\section{The radial Hartree--Fock equations for closed shells}

\subsection{Premises}

Consider $N$ electrons bound to a fixed point nucleus of charge $Z$ and described by the nonrelativistic Hamiltonian
\begin{equation}
H=\sum_{i=1}^{N}\Bigl(-\frac12\nabla_i^2-\frac{Z}{r_i}\Bigr)+\sum_{i<j}\frac{1}{|\mathbf r_i-\mathbf r_j|}.
\label{eq:H}
\end{equation}
We use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that lengths are in bohrs and energies in hartrees. The trial state $\Phi$ is a single Slater determinant of the spin-orbitals
\begin{equation}
\phi_{am\sigma}=\frac{P_a(r)}{r}\,Y_{l_am}(\hat{\mathbf r})\,\xi_\sigma ,
\end{equation}
where $a$ labels a shell $n_al_a$, $Y_{lm}$ is a normalized spherical harmonic and $\xi_\sigma$ is one of two orthonormal spin functions. We make three assumptions.

\begin{enumerate}
\item Every shell is closed: all values of $m$ and $\sigma$ are occupied. Shell $a$ then holds $w_a=4l_a+2$ electrons, and $N=\sum_a w_a$.
\item The radial function $P_a$ is real and independent of $m$ and $\sigma$.
\item The radial functions and their variations are smooth for $r>0$, vanish at the origin and decay at infinity, in such a way that the integrals below converge and integrations by parts leave no boundary terms.
\end{enumerate}

Spin-orbitals that differ in $l$, $m$ or $\sigma$ are orthogonal through their angular or spin factors. The whole set is therefore orthonormal if
\begin{equation}
\langle P_a|P_b\rangle\equiv\int_0^\infty P_aP_b\,dr=\delta_{ab}\qquad\text{for } l_a=l_b .
\label{eq:ortho}
\end{equation}
We seek the radial functions that make $E=\langle\Phi|H|\Phi\rangle$ stationary under these constraints.

\subsection{The energy as a functional of the radial functions}

For a determinant of orthonormal spin-orbitals the Slater--Condon rules give
\begin{equation}
E=\sum_i\langle i|-\tfrac12\nabla^2-Z/r|i\rangle
+\frac12\sum_{i,j}\Bigl[\langle ij|r_{12}^{-1}|ij\rangle-\langle ij|r_{12}^{-1}|ji\rangle\Bigr],
\label{eq:SC}
\end{equation}
with $r_{12}$ the distance between the two electrons and with both sums over the occupied spin-orbitals. The terms $i=j$ may be included because their direct and exchange parts cancel.

Acting on a spin-orbital of angular momentum $l$, the one-electron operator reduces to the radial operator
\begin{equation}
h_l=-\frac12\frac{d^2}{dr^2}+\frac{l(l+1)}{2r^2}-\frac{Z}{r},
\end{equation}
which is symmetric by the third assumption. The first sum in \eqref{eq:SC} is thus $\sum_a w_aI_a$, where $I_a=\langle P_a|h_{l_a}P_a\rangle$.

The two-electron sums are built from the density matrix of the electrons of one spin direction. Because each shell contains all values of $m$, the addition theorem of the spherical harmonics applies and gives
\begin{equation}
\begin{split}
\gamma(\mathbf r,\mathbf s)&=\sum_a\frac{P_a(r)P_a(s)}{rs}\sum_m Y_{l_am}(\hat{\mathbf r})Y^*_{l_am}(\hat{\mathbf s})\\
&=\sum_a\frac{2l_a+1}{4\pi}\,\frac{P_a(r)P_a(s)}{rs}\,\mathcal P_{l_a}(x).
\end{split}
\label{eq:gamma}
\end{equation}
Here $x=\hat{\mathbf r}\cdot\hat{\mathbf s}$ and $\mathcal P_l$ is a Legendre polynomial. Since $\mathcal P_l(1)=1$, the electron density is spherical:
\begin{equation}
n(r)=2\gamma(\mathbf r,\mathbf r)=\sum_a\frac{w_aP_a(r)^2}{4\pi r^2}.
\end{equation}
The direct term of \eqref{eq:SC} couples all pairs of electrons. The exchange term vanishes for opposite spins, and the two spin directions contribute equally, which cancels its factor $\frac12$. Hence the two terms are
\begin{equation}
E_{\rm d}=\frac12\iint\frac{n(r)\,n(s)}{|\mathbf r-\mathbf s|}\,d^3r\,d^3s,\qquad
E_{\rm x}=-\iint\frac{\gamma(\mathbf r,\mathbf s)^2}{|\mathbf r-\mathbf s|}\,d^3r\,d^3s .
\end{equation}

To integrate over the angles we use the multipole expansion
\begin{equation}
\frac{1}{|\mathbf r-\mathbf s|}=\sum_{k=0}^\infty U_k(r,s)\,\mathcal P_k(x),\qquad
U_k(r,s)=\frac{r_<^k}{r_>^{k+1}},
\end{equation}
where $r_<$ and $r_>$ are the smaller and the larger of $r$ and $s$, and the integral of three Legendre polynomials in terms of a Wigner $3j$ symbol,
\begin{equation}
\frac12\int_{-1}^{1}\mathcal P_l\,\mathcal P_k\,\mathcal P_{l'}\,dx
=\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}^{2}\equiv A_{lkl'} .
\label{eq:A}
\end{equation}
The coefficient $A_{lkl'}$ is symmetric in its indices and vanishes unless $|l-l'|\le k\le l+l'$ and $l+k+l'$ is even, so the sums over $k$ below are finite. The radial integrals are expressed through the functions
\begin{equation}
\begin{split}
Y^k(ab;r)&=r\int_0^\infty U_k(r,s)P_a(s)P_b(s)\,ds\\
&=\frac{1}{r^k}\int_0^r s^kP_aP_b\,ds+r^{k+1}\int_r^\infty\frac{P_aP_b}{s^{k+1}}\,ds
\end{split}
\label{eq:Y}
\end{equation}
and the Slater integrals
\begin{equation}
F^0(ab)=\int_0^\infty P_a^2\,\frac{Y^0(bb;r)}{r}\,dr,\qquad
G^k(ab)=\int_0^\infty P_aP_b\,\frac{Y^k(ab;r)}{r}\,dr .
\end{equation}
Both integrals are symmetric in $a$ and $b$, because $U_k(r,s)=U_k(s,r)$, and $G^0(aa)=F^0(aa)$.

For a function of $x$, integration over both directions $\hat{\mathbf r}$ and $\hat{\mathbf s}$ equals $8\pi^2\int_{-1}^1dx$. In $E_{\rm d}$ the densities carry no angular dependence, so the terms with $k>0$ integrate to zero. In $E_{\rm x}$ the square of \eqref{eq:gamma} supplies two Legendre polynomials and the multipole expansion a third; the angular integral is $16\pi^2A_{l_akl_b}$, and its factor $16\pi^2$ cancels the denominators $4\pi$. We obtain
\begin{equation}
\begin{aligned}
E_{\rm d}&=\frac12\sum_{a,b}w_aw_bF^0(ab),\\
E_{\rm x}&=-\sum_{a,b}(2l_a+1)(2l_b+1)\sum_kA_{l_akl_b}G^k(ab).
\end{aligned}
\end{equation}
With $2l_a+1=w_a/2$ the energy becomes
\begin{equation}
E=\sum_aw_aI_a+\frac12\sum_{a,b}w_aw_b\Bigl[F^0(ab)-\frac12\sum_kA_{l_akl_b}G^k(ab)\Bigr],
\label{eq:E}
\end{equation}
where $a$ and $b$ run independently over all occupied shells.

\subsection{Variation under the constraints}

Introduce a Lagrange multiplier for each condition \eqref{eq:ortho} and form
\begin{equation}
L=E-\sum_{\substack{a,b\\ l_a=l_b}}w_a\lambda_{ab}\bigl(\langle P_a|P_b\rangle-\delta_{ab}\bigr).
\end{equation}
The pairs $(a,b)$ and $(b,a)$ express the same condition and have $w_a=w_b$, so the real matrix $\lambda$ can be taken symmetric. Replace one function $P_a$ by $P_a+t\eta$, and let $\delta$ denote the derivative with respect to $t$ at $t=0$. The symmetry of $h_l$ and of $U_k$ gives
\begin{align}
\delta I_a&=2\langle\eta|h_{l_a}P_a\rangle,\\
\delta F^0(ab)&=2(1+\delta_{ab})\int_0^\infty\eta\,P_a\,\frac{Y^0(bb;r)}{r}\,dr,\\
\delta G^k(ab)&=2(1+\delta_{ab})\int_0^\infty\eta\,P_b\,\frac{Y^k(ab;r)}{r}\,dr .
\end{align}
The factor $1+\delta_{ab}$ arises because $P_a$ occurs twice in an integral with $b\ne a$ and four times in one with $b=a$. In the double sum of \eqref{eq:E}, a partner $b\ne a$ appears twice, as $(a,b)$ and $(b,a)$, whereas $(a,a)$ appears once. Every $b$, including $b=a$, therefore enters with the same numerical factor, and
\begin{equation}
\delta E=2w_a\langle\eta|f_{l_a}P_a\rangle .
\label{eq:dE}
\end{equation}
The radial Fock operator $f_l$ introduced here acts on a function $u$ as
\begin{equation}
\begin{split}
(f_lu)(r)={}&h_lu(r)+\sum_bw_b\frac{Y^0(bb;r)}{r}\,u(r)\\
&-\sum_b(2l_b+1)\sum_kA_{lkl_b}P_b(r)\int_0^\infty U_k(r,s)P_b(s)u(s)\,ds .
\end{split}
\label{eq:f}
\end{equation}
The constraint sum in $L$ has the variation $2w_a\sum_b\lambda_{ab}\langle\eta|P_b\rangle$. Since $\delta L$ must vanish for arbitrary $\eta$, the fundamental lemma of the calculus of variations yields
\begin{equation}
f_{l_a}P_a=\sum_{b:\,l_b=l_a}\lambda_{ab}P_b,\qquad
\lambda_{ab}=\langle P_b|f_{l_a}P_a\rangle .
\label{eq:multi}
\end{equation}
The second relation follows from the first by projection on $P_b$.

\subsection{Removal of the off-diagonal multipliers}

Mix the occupied shells of one angular momentum $l$ by a real orthogonal matrix $O$,
\begin{equation}
P'_a=\sum_bO_{ab}P_b .
\end{equation}
The new functions again satisfy \eqref{eq:ortho}. For each of the $4l+2$ pairs $(m,\sigma)$ the corresponding columns of the Slater determinant are mixed by $O$, so $\Phi$ is multiplied by $(\det O)^{4l+2}=1$. The state and its energy are unchanged.

The Fock operators are unchanged as well. In \eqref{eq:f} the coefficients $w_b$, $2l_b+1$ and $A_{lkl_b}$ are the same for all shells with a given $l_b$. The occupied functions thus enter through the kernels
\begin{equation}
\rho_l(r,s)=\sum_{b:\,l_b=l}P_b(r)P_b(s),
\end{equation}
the direct term through $\rho_l(s,s)$ and the exchange term through $\rho_l(r,s)$. Orthogonality, $\sum_aO_{ab}O_{ac}=\delta_{bc}$, gives $\rho'_l=\rho_l$, and hence the same operator for every angular momentum. Because $f_l$ is linear in the function on which it acts, \eqref{eq:multi} transforms into
\begin{equation}
f_lP'_a=\sum_b\lambda'_{ab}P'_b,\qquad \lambda'=O\lambda O^{\mathsf T}.
\label{eq:rot}
\end{equation}
By the spectral theorem for real symmetric matrices, $O$ can be chosen so that $\lambda'_{ab}=\varepsilon_a\delta_{ab}$. This can be done for each $l$ separately, since a rotation within one $l$ leaves all the Fock operators intact. The resulting functions are called canonical. Dropping the primes and writing out $f_{l_a}P_a=\varepsilon_aP_a$, we arrive at the closed-shell radial Hartree--Fock equations:
\begin{equation}
\begin{split}
&\Bigl[-\frac12\frac{d^2}{dr^2}+\frac{l_a(l_a+1)}{2r^2}-\frac Zr
+\sum_b(4l_b+2)\frac{Y^0(bb;r)}{r}-\varepsilon_a\Bigr]P_a(r)\\
&\qquad=\sum_b(2l_b+1)\sum_k\begin{pmatrix}l_a&k&l_b\\0&0&0\end{pmatrix}^{2}\frac{Y^k(ab;r)}{r}\,P_b(r).
\end{split}
\label{eq:HF}
\end{equation}
Every stationary determinant that meets the three assumptions can be written with solutions of \eqref{eq:HF}. Conversely, an orthonormal set of solutions satisfies \eqref{eq:multi} and makes $E$ stationary. The equations are nonlinear: the functions $Y^k$ must be those generated by the solutions themselves, which is the condition of self-consistency.

Two properties follow. First, the exchange kernel in \eqref{eq:f} is symmetric in $r$ and $s$, so $f_l$ is a symmetric operator and $(\varepsilon_a-\varepsilon_b)\langle P_a|P_b\rangle=0$ for $l_a=l_b$. Solutions of equal $l$ and different $\varepsilon$ are orthogonal without any further condition. Second, \eqref{eq:A} gives $A_{l0l}=1/(2l+1)$, so the term $b=a$, $k=0$ on the right of \eqref{eq:HF} is $Y^0(aa;r)P_a/r$. Moved to the left, it lowers the weight of the electron's own shell from $w_a$ to $w_a-1$. By \eqref{eq:Y}, $Y^0(bb;r)\to1$ as $r\to\infty$, and the nuclear and direct potentials on the left then behave together as $-(Z-N+1)/r$.

\subsection{Orbital energies and total energy}

Multiply \eqref{eq:HF} by $P_a$ and integrate over $r$. Normalization gives
\begin{equation}
\varepsilon_a=I_a+\sum_bw_b\Bigl[F^0(ab)-\frac12\sum_kA_{l_akl_b}G^k(ab)\Bigr].
\label{eq:eps}
\end{equation}
Weighting with $w_a$, summing, and comparing with \eqref{eq:E}, we find
\begin{equation}
\sum_aw_a\varepsilon_a=\sum_aw_aI_a+2(E_{\rm d}+E_{\rm x}).
\end{equation}
The sum of the orbital energies counts the electron repulsion twice. Eliminating the repulsion by means of $E=\sum_aw_aI_a+E_{\rm d}+E_{\rm x}$ gives
\begin{equation}
E=\frac12\sum_aw_a\,(I_a+\varepsilon_a).
\label{eq:Etot}
\end{equation}
For noncanonical functions the same steps, applied to \eqref{eq:multi}, give this formula with $\lambda_{aa}$ in place of $\varepsilon_a$.

\subsection{Illustration: beryllium $1s^22s^2$}

Take $Z=4$ and label the $1s$ and $2s$ shells by 1 and 2. Both have $l=0$ and $w=2$, and the sum over $k$ reduces to $k=0$ with $A_{000}=1$. Equations \eqref{eq:HF} become
\begin{equation}
\begin{aligned}
\Bigl[h_0+\frac{Y^0(11;r)+2Y^0(22;r)}{r}-\varepsilon_1\Bigr]P_1&=\frac{Y^0(12;r)}{r}\,P_2,\\
\Bigl[h_0+\frac{2Y^0(11;r)+Y^0(22;r)}{r}-\varepsilon_2\Bigr]P_2&=\frac{Y^0(12;r)}{r}\,P_1,
\end{aligned}
\label{eq:Be}
\end{equation}
and the energy \eqref{eq:E} is
\begin{equation}
E=2I_1+2I_2+F^0(11)+F^0(22)+4F^0(12)-2G^0(12).
\label{eq:EBe}
\end{equation}

We expand the radial functions in a model basis of five functions,
\begin{equation}
P_a=\sum_{p=0}^{4}c_{pa}\chi_p,\qquad \chi_p=r\,e^{-\zeta_pr},\qquad \zeta_p=\zeta_0\beta^{\,p},
\end{equation}
with the assumed parameters $\zeta_0=0.75$ and $\beta=1.7$. The numbers below belong to this model. When $\eta$ in \eqref{eq:dE} is restricted to the same basis, stationarity requires the projections of \eqref{eq:Be} on each $\chi_p$ to hold:
\begin{equation}
\begin{gathered}
\sum_qf_{pq}c_{qa}=\varepsilon_a\sum_qS_{pq}c_{qa},\\
f_{pq}=h_{pq}+\sum_{b=1}^{2}\sum_{u,v}c_{ub}c_{vb}\bigl[2(pq|uv)-(pv|uq)\bigr].
\end{gathered}
\label{eq:matrix}
\end{equation}
Here $S_{pq}=\langle\chi_p|\chi_q\rangle$, $h_{pq}=\langle\chi_p|h_0\chi_q\rangle$, and $(pq|uv)$ is the integral of $\chi_p(r)\chi_q(r)U_0(r,s)\chi_u(s)\chi_v(s)$ over $r$ and $s$. Put $\mu=\zeta_p+\zeta_q$ and $\nu=\zeta_u+\zeta_v$. For the product $\chi_u\chi_v=r^2e^{-\nu r}$, equation \eqref{eq:Y} gives $Y^0=(2/\nu^3)[1-(1+\nu r/2)e^{-\nu r}]$. The formula $\int_0^\infty r^je^{-\mu r}dr=j!/\mu^{j+1}$ then yields
\begin{equation}
S_{pq}=\frac{2}{\mu^3},\qquad
h_{pq}=\frac{\zeta_p\zeta_q}{\mu^3}-\frac{Z}{\mu^2},\qquad
(pq|uv)=\frac{2(\mu^2+3\mu\nu+\nu^2)}{\mu^2\nu^2(\mu+\nu)^3}.
\end{equation}

We solve \eqref{eq:matrix} by iteration, rebuilding $f_{pq}$ from the updated coefficients until the two occupied vectors are its two lowest eigenvectors. The signs are fixed by taking $P_1$ and $P_2$ positive near the origin. The table lists the results in hartrees, both for this canonical pair and for the rotated pair $P'_1=\frac45P_1+\frac35P_2$, $P'_2=-\frac35P_1+\frac45P_2$.

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity & Canonical pair & Rotated pair\\
\hline
$I_1$ & $-7.9423$ & $-5.8436$\\
$I_2$ & $-1.5896$ & $-3.6883$\\
$F^0(11)$ & $2.2736$ & $1.4589$\\
$F^0(22)$ & $0.3435$ & $0.5418$\\
$F^0(12)$ & $0.4812$ & $0.7894$\\
$G^0(12)$ & $0.0254$ & $0.3336$\\
$\lambda_{11}$ & $-4.7318$ & $-3.1396$\\
$\lambda_{22}$ & $-0.3091$ & $-1.9013$\\
$\lambda_{12}$ & $0$ & $2.1229$\\
$E$ from \eqref{eq:EBe} & $-14.5728$ & $-14.5728$\\
\hline
\end{tabular}
\end{center}

The rotation changes each of the six integrals and produces the off-diagonal multiplier $\lambda'_{12}=\frac{12}{25}(\varepsilon_2-\varepsilon_1)$ required by \eqref{eq:rot}, while the energy stays the same. The canonical orbital energies are $\varepsilon_1=-4.7318$ and $\varepsilon_2=-0.3091$ hartree. Their weighted sum, $2\varepsilon_1+2\varepsilon_2=-10.0818$ hartree, exceeds $E$ by the repulsion energy $E_{\rm d}+E_{\rm x}=4.4910$ hartree. Equation \eqref{eq:Etot} removes this double counting and gives
\begin{equation}
E=I_1+I_2+\varepsilon_1+\varepsilon_2=-14.5728\ \text{hartree},
\end{equation}
in agreement with \eqref{eq:EBe}. Since this is the expectation value of \eqref{eq:H} in a normalized antisymmetric state, the Rayleigh--Ritz principle makes it an upper bound on the ground-state energy of that Hamiltonian for beryllium.

The radial functions of both pairs are plotted against $r$ for $Z=4$ in the basis with $\zeta_0=0.75$ and $\beta=1.7$. The canonical $P_1$ is concentrated near the nucleus and $P_2$ has one node and a broad outer lobe, whereas each rotated function has substantial weight in both the inner and the outer region. Despite their different shapes, the two pairs give the same determinant, and hence the same density and energy.

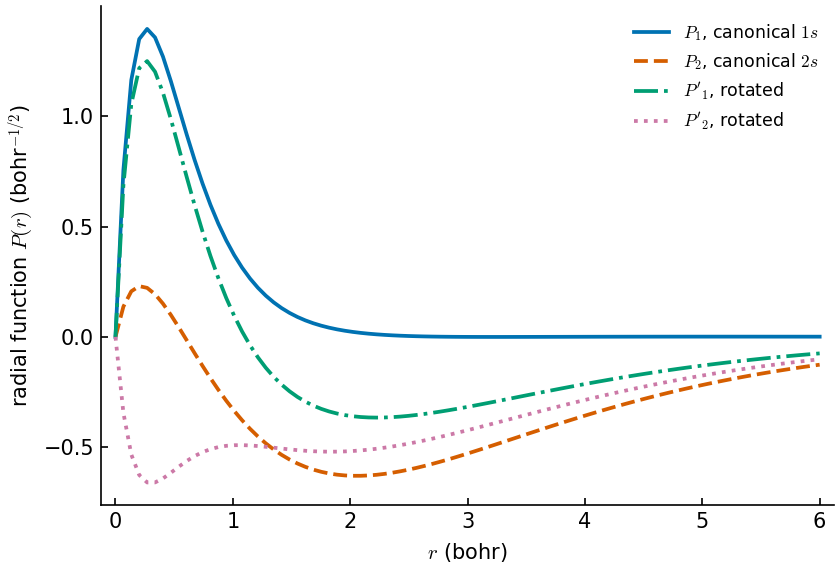

